Closed coolant loop: the assumption of an isothermal cold-plate base

A power module gives a heat flow Q to a cold plate, a water-glycol loop carries it to a radiator, and the radiator passes it to air that enters at temperature T_a. If the base of the cold plate has a single temperature T_b, the resistance from base to air is

R₀ = (T_b − T_a)/Q = 1/(ε_r C_min) + 1/(ε_p C_l) − 1/C_l.   (1)

Here ε_r and ε_p are the effectivenesses of the radiator and the plate, C_l is the capacity rate of the coolant (mass flow times specific heat), and C_min is the smaller of C_l and the capacity rate of the air. The drop from chip to base is not part of the resistances on this page.

The coolant warms as it crosses the plate, so a base with finite conductance along the flow need not be isothermal. We find where the single temperature enters (1), derive the correction for the hottest point of a uniformly heated base, and evaluate it for a model inverter loop.

1. Premises that we keep

(a) The loop is in a steady state. All of Q enters the coolant in the plate and leaves it in the radiator. The pump adds no heat and the hoses exchange none.

(b) The specific heats, the conductances and ε_r do not depend on temperature.

(c) The coolant crosses the plate once, along a length L. Position is measured by x, the distance from the inlet divided by L, so 0 ≤ x ≤ 1. A prime means d/dx, and integrals run from 0 to 1 unless limits are given.

(d) At each x the coolant has one mixed temperature T_c(x), and it carries heat along the channel by its flow alone. It enters the plate at T₁ and leaves at T₂.

(e) At each x the cross-section of the base has one temperature T_b(x). The conductance G between base and coolant is spread evenly over the length.

The assumption under study is the further statement that T_b(x) does not depend on x.

2. Where the assumption enters

The energy balance of the coolant and the definition of the radiator effectiveness give

T₂ − T₁ = Q/C_l,   T₂ − T_a = Q/(ε_r C_min).   (2)

These two relations fix T₁ and T₂ without reference to the base. Whatever profile the base takes, the coolant enters and leaves the plate at the same two temperatures.

Inside the plate the coolant gains the heat G(T_b − T_c)dx on the element dx. With the number of transfer units N = G/C_l,

T_c′ = N (T_b − T_c).   (3)

Multiply by exp(Nx) and integrate from inlet to outlet:

T₂ − T₁ = ∫ N exp[−N(1 − x)] [T_b(x) − T₁] dx.

The kernel integrates to ε_p = 1 − exp(−N). Dividing it by ε_p gives a weight w(x) of unit integral, and with it a weighted mean of the base temperature:

w(x) = N exp(Nx)/[exp(N) − 1],   ⟨T_b⟩ = ∫ w(x) T_b(x) dx.

The plate therefore obeys

Q = ε_p C_l (⟨T_b⟩ − T₁).   (4)

Now write ⟨T_b⟩ − T_a as (⟨T_b⟩ − T₁) − (T₂ − T₁) + (T₂ − T_a) and insert (2) and (4). The three terms of (1) appear, with ⟨T_b⟩ in the place of T_b. The negative term arises because the plate effectiveness refers to the cold coolant and the radiator effectiveness to the warm coolant, so that their two temperature differences both contain the rise T₂ − T₁. Combining the last two terms gives a second form,

R₀ = (⟨T_b⟩ − T_a)/Q = 1/(ε_r C_min) + 1/{C_l [exp(N) − 1]}.   (5)

The isothermal assumption thus enters at one step, the replacement of ⟨T_b⟩ by "the" base temperature. Without it, (1) still gives the weighted mean, for any distribution of the heat input. What remains to be found is how far the hottest point lies above that mean.

3. A base with finite conductance

Let the base have width B, thickness d and thermal conductivity k. Its conductance from end to end is G_b = kBd/L, and the heat flow along it is −G_b T_b′. We add two premises: the heat input is spread evenly over the length, and the two ends are insulated. The balance on an element of the base is then

G_b T_b″ + Q − G (T_b − T_c) = 0,   T_b′(0) = T_b′(1) = 0.   (6)

Define the parameter m and the scaled slope v by

m² = G/G_b,   v(x) = (C_l/Q) T_b′(x).

A slope v = 1 means that the base warms at the mean rate of the coolant, and v = 0 means that it is locally isothermal. Equation (6) becomes

T_b − T_c = Q/G + (Q/C_l) v′/m².   (7)

Differentiate (7). On the left, T_b′ = (Q/C_l)v, while (3) and (7) give

T_c′ = (Q/C_l)(1 + N v′/m²).   (8)

The result is an equation for the slope alone:

v″ + N v′ − m² v = −m²,   v(0) = v(1) = 0.   (9)

Section 5 shows that v is positive between the ends, so the hottest point is the outlet end, x = 1. We define its resistance to air as R_max = [T_b(1) − T_a]/Q = R₀ + ΔR. To express ΔR through the slope, introduce the integral of the weight from 0 to x,

S(x) = [exp(Nx) − 1]/[exp(N) − 1].

Since S(0) = 0 and S(1) = 1, integration by parts gives ⟨T_b⟩ = T_b(1) − ∫ S T_b′ dx, and hence

ΔR = (1/C_l) ∫ v(x) S(x) dx.   (10)

No radiator quantity appears in (9) or (10). The product C_l ΔR is a function of N and m.

4. The first correction

With even heating, the base departs from a single temperature because the coolant warms along it. The rise of the coolant, Q/C_l, divided by the mean drop from base to coolant, Q/G, equals N. We therefore expand in N and leave m arbitrary.

At leading order S(x) = x, and the term N v′ drops out of (9), which is then solved by

v₀(x) = 1 − cosh[m(x − 1/2)]/cosh(m/2).

The slope rises from zero at each end over a distance of order L/m when m is large, and between these end zones the base follows the coolant. Because v₀ is symmetric about x = 1/2, the integral of x v₀ is half the integral of v₀. Equation (10) gives the first correction:

ΔR₁ = (1/C_l) [1/2 − tanh(m/2)/m].   (11)

Measured against the plate resistance 1/G, this is of first order in N. The remainder ΔR − ΔR₁ is of order N/C_l, which is of second order on the same scale.

Integrating v₀ and choosing the constant so that the mean vanishes gives the profile at this order:

T_b(x) − ⟨T_b⟩ = (Q/C_l) {x − 1/2 − sinh[m(x − 1/2)]/[m cosh(m/2)]}.

It is antisymmetric about the middle. To first order, a thermometer at the middle of the base reads the temperature predicted by (1), the outlet end is hotter by QΔR₁, and the inlet end is colder by the same amount.

The last term of (5) expands as 1/G − 1/(2C_l), with a remainder of order N/C_l. Adding (11) gives, to the same order,

R_max ≈ 1/(ε_r C_min) + 1/G − tanh(m/2)/(m C_l).

For small m the last term tends to −1/(2C_l): the base conducts well enough to sit Q/G above the mean of T₁ and T₂. For large m it tends to zero, and the outlet end sits Q/G above T₂.

If m is small as well as N, expanding the hyperbolic tangent in (11) gives

ΔR₁ ≈ m²/(24 C_l) = G/(24 G_b C_l).   (12)

This is the leading term in 1/G_b. It carries the extra premise m ≪ 1, which (11) does not need.

5. The full solution and a bound

Equation (9) has constant coefficients, so the error of (11) can be calculated. Its homogeneous solutions are exp(px) and exp(−qx), with

p = √(m² + N²/4) − N/2,   q = p + N,   pq = m².

With D = 1 − exp(−p − q), the solution that vanishes at both ends is

v(x) = 1 − {[1 − exp(−q)] exp[−p(1 − x)] + [1 − exp(−p)] exp(−qx)}/D.   (13)

Integrating (8) from the inlet and adding (7) gives the base temperature,

T_b(x) = T₁ + Q/G + (Q/C_l) [x + (v′ + N v)/m²].   (14)

Set x = 1 and subtract ⟨T_b⟩ as given by (4). The correction for any N and m is

C_l ΔR = 1/N − 1/[exp(N) − 1] − {[1 − exp(−q)]/q − exp(−q) [1 − exp(−p)]/p}/D.   (15)

As N → 0, both p and q tend to m, the first two terms together tend to 1/2, and (11) is recovered.

The two exponentials in (13) are convex, have positive coefficients and are subtracted from 1. So v is concave and less than 1. A strictly concave function that vanishes at both ends is positive between them, which proves that the outlet end is the hottest point. Also, S is convex and runs from 0 to 1, so S(x) < x between the ends. Putting 0 < v < 1 and S < x into (10) gives

0 < ΔR < (1/C_l) {1/N − 1/[exp(N) − 1]} < 1/(2C_l).   (16)

The middle expression is the limit of a base that does not conduct along the flow, m → ∞. Under the premises of sections 1 and 3, equation (1) underestimates the peak temperature, and it does so by less than half the temperature rise of the coolant.

6. Size in a model inverter loop

All of the following are assumed parameters of a model system, and the results belong to that model.

Module loss: Q = 2000 W
Water-glycol mass flow: 0.15 kg/s
Coolant specific heat: 3500 J/(kg K)
Base-to-coolant conductance: G = 120 W/K
Base dimensions: L = 150 mm, B = 60 mm, d = 4 mm
Base conductivity: k = 400 W/(m K)
Air capacity rate: 300 W/K
Radiator effectiveness: ε_r = 0.5

The coolant capacity rate is C_l = 525 W/K, so the air sets C_min. The plate has N = 0.229 and ε_p = 0.204. The three terms of (1) are

R₀ = (6.67 + 9.32 − 1.90) K/kW = 14.08 K/kW.

An isothermal base would lie 28.17 K above the incoming air. The coolant warms by 3.81 K in the plate, so (16) already limits the error in the peak temperature to 1.90 K.

The end-to-end conductance is G_b = 0.64 W/K, which gives m = 13.7 and end zones of length L/m = 11.0 mm. The premise of (12) is not met. That formula would give a temperature correction of 29.8 K, more than ten times the upper bound.

The first correction (11) is ΔR₁ = 0.813 K/kW, or 1.63 K at the given loss. The full expression (15) gives ΔR = 0.778 K/kW, or 1.56 K. The first correction thus exceeds the full one by 4.5 %.

Equation (14) gives these base temperatures above the incoming air:

Inlet end: 26.47 K
Middle: 28.10 K
Outlet end: 29.72 K

The middle lies 0.068 K below the prediction of (1). The outlet end has R_max = 14.86 K/kW, which is 5.5 % above R₀. Since the model is linear in Q, the loss allowed at a fixed peak base temperature is 5.2 % lower than (1) predicts.

7. Changing the base or the flow

Without conduction along the base, the correction would be 1.83 K, from the middle expression of (16). The model base removes 15 % of this. To remove half of it, (15) requires m = 3.89, that is G_b = 7.9 W/K, or 12 times the assumed conductance.

The plot below shows the full correction QΔR and the first correction QΔR₁ against m, with N = 0.229 and the coolant rise of 3.81 K held fixed. Both vanish for a well-conducting base and climb most steeply on this logarithmic scale at m of a few, so the model base, at m = 13.7, is already much nearer to a nonconducting base than to an isothermal one. At large m the full correction levels off at 1.83 K, while the first correction tends to half the coolant rise, 1.90 K.

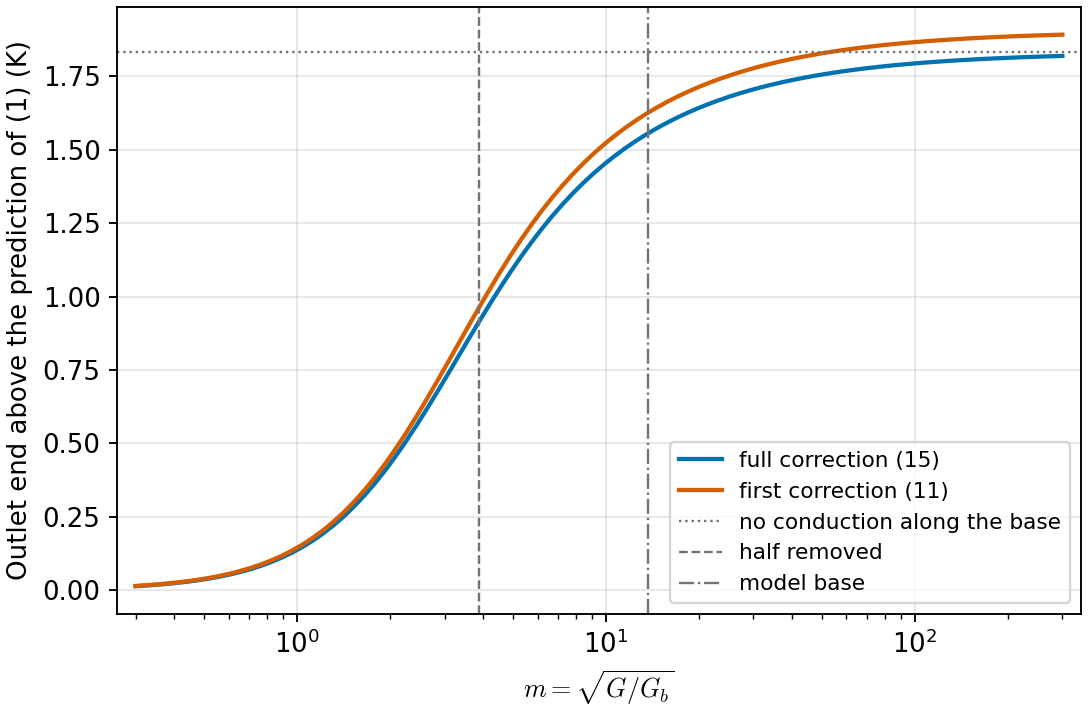

The next table varies the mass flow at fixed Q, G and G_b. It needs no radiator data, because ΔR contains none.

Flow (kg/s) | N | Coolant rise (K) | QΔR₁ (K) | QΔR (K)
0.025 | 1.37 | 22.9 | 9.76 | 7.31
0.05 | 0.686 | 11.4 | 4.88 | 4.25
0.15 | 0.229 | 3.81 | 1.63 | 1.56
0.3 | 0.114 | 1.90 | 0.813 | 0.796

At fixed m the first correction is a fixed fraction of the coolant rise, here 0.427, so it varies inversely with the flow. It lies above the full correction in every row. The excess grows with N, from 2.2 % at the highest flow to 34 % at the lowest.

The outer bound in (16) gives a condition that contains neither G nor G_b. For an evenly heated base, (1) gives the peak temperature to within a tolerance δT whenever C_l ≥ Q/(2δT). For δT = 1 K and the model's loss and coolant, a mass flow of 0.286 kg/s is sufficient.